In silicon, symmetry makes the Born charges (the dipole created per unit atomic displacement) zero. Force constants then have no $r^{-3}$ dipole tail, and a stored table of them can simply be cut at a converged radius. Suppose you want the same kind of table for phonons in a polar insulator, here a mean-field model of a CsCl-type crystal with one orbital per site, lattice constant $a$ and a 5.4 eV gap. Each cutoff for a tolerance of $10^{-6}$ lies where the dotted line enters the grey.

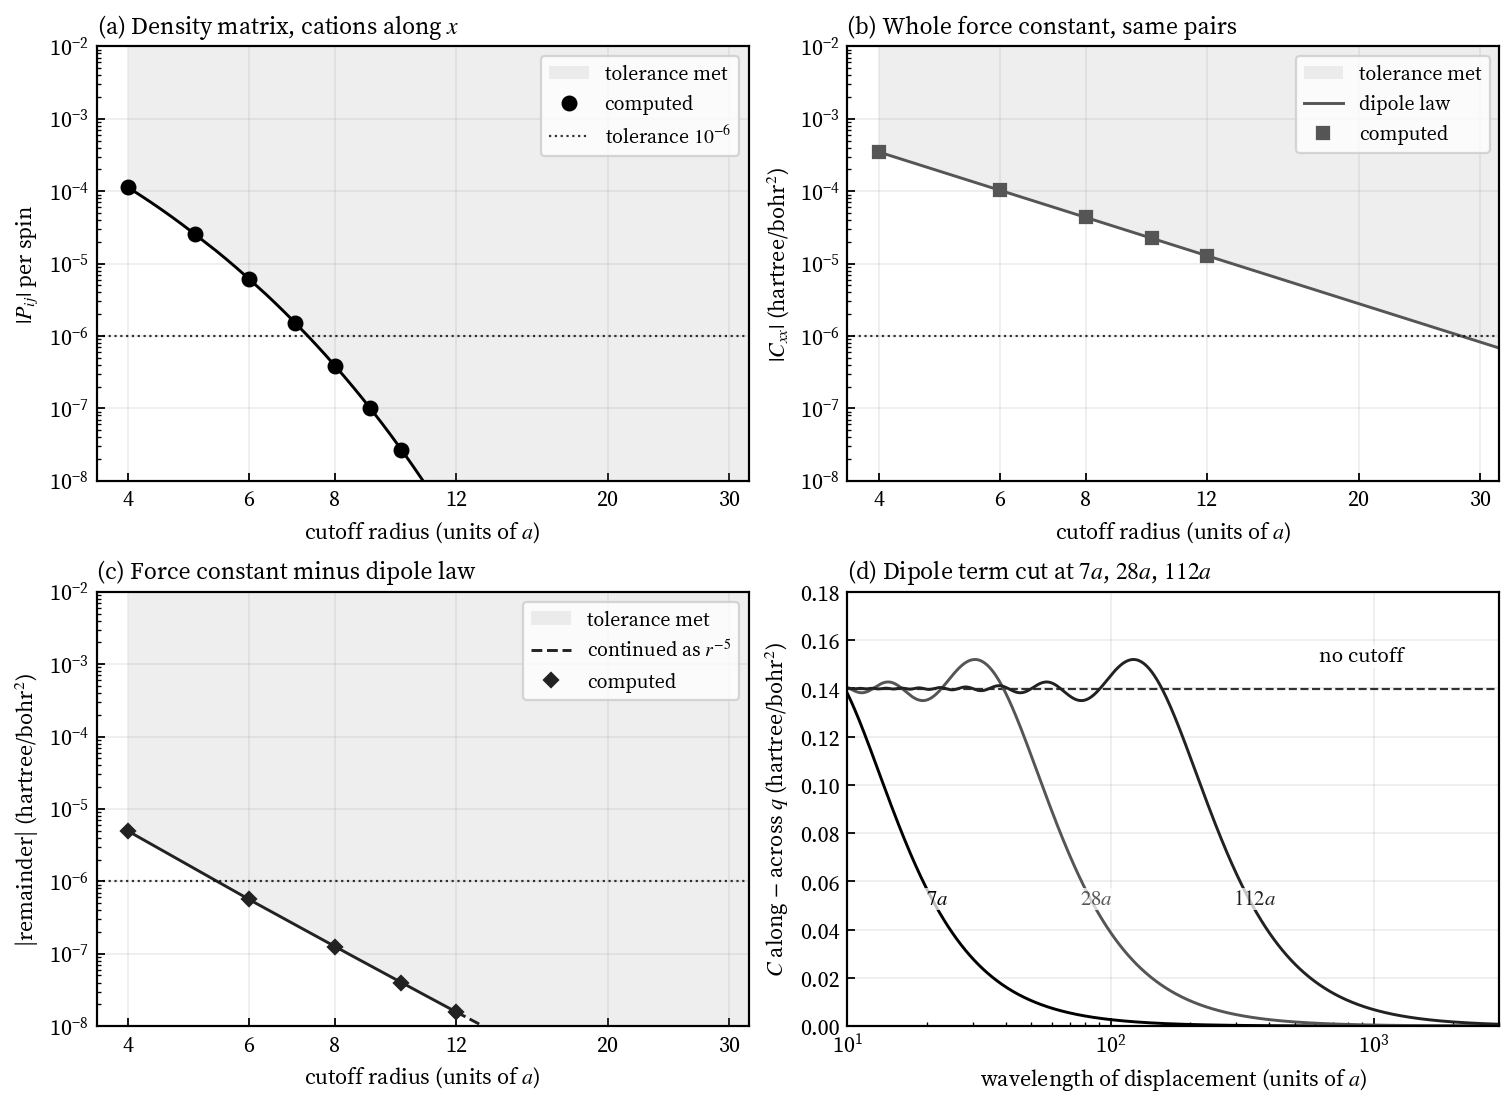

**What carries over.** The density matrix still decays exponentially: in (a) the curve keeps steepening on logarithmic axes. Its cutoff can be chosen there, as in silicon.

**What changes.** The force constants in (b) follow a straight line, because each displaced ion acts as a screened dipole. Compare the crossing in (b) with the one in (c), where that dipole law has been subtracted. The radii differ by a factor of about five, so the untreated table needs some $5^3\approx125$ times as many pairs.

Even that larger table fails for long waves. Panel (d) shows the dipole term's contribution to the stiffness difference between displacements along and across the wavevector $q$, the source of the LO–TO splitting. Silicon has no such splitting at long wavelength, so it has nothing to lose here. In the polar crystal, follow each curve down to half the dashed value: the wavelength there is about 2.5 times the cutoff. Keeping even half the difference at $1000a$ would take a cutoff near $400a$.

**What to choose.** Subtract the dipole law, store the remainder out to the first diamond below the dotted line in (c), and add the dipole term back analytically, without a cutoff. The remainder is then a table you can truncate much as you would silicon's, whose quadrupoles can also leave an $r^{-5}$ tail. These radii are for cation pairs along $x$, so check convergence for other pairs and for your own material.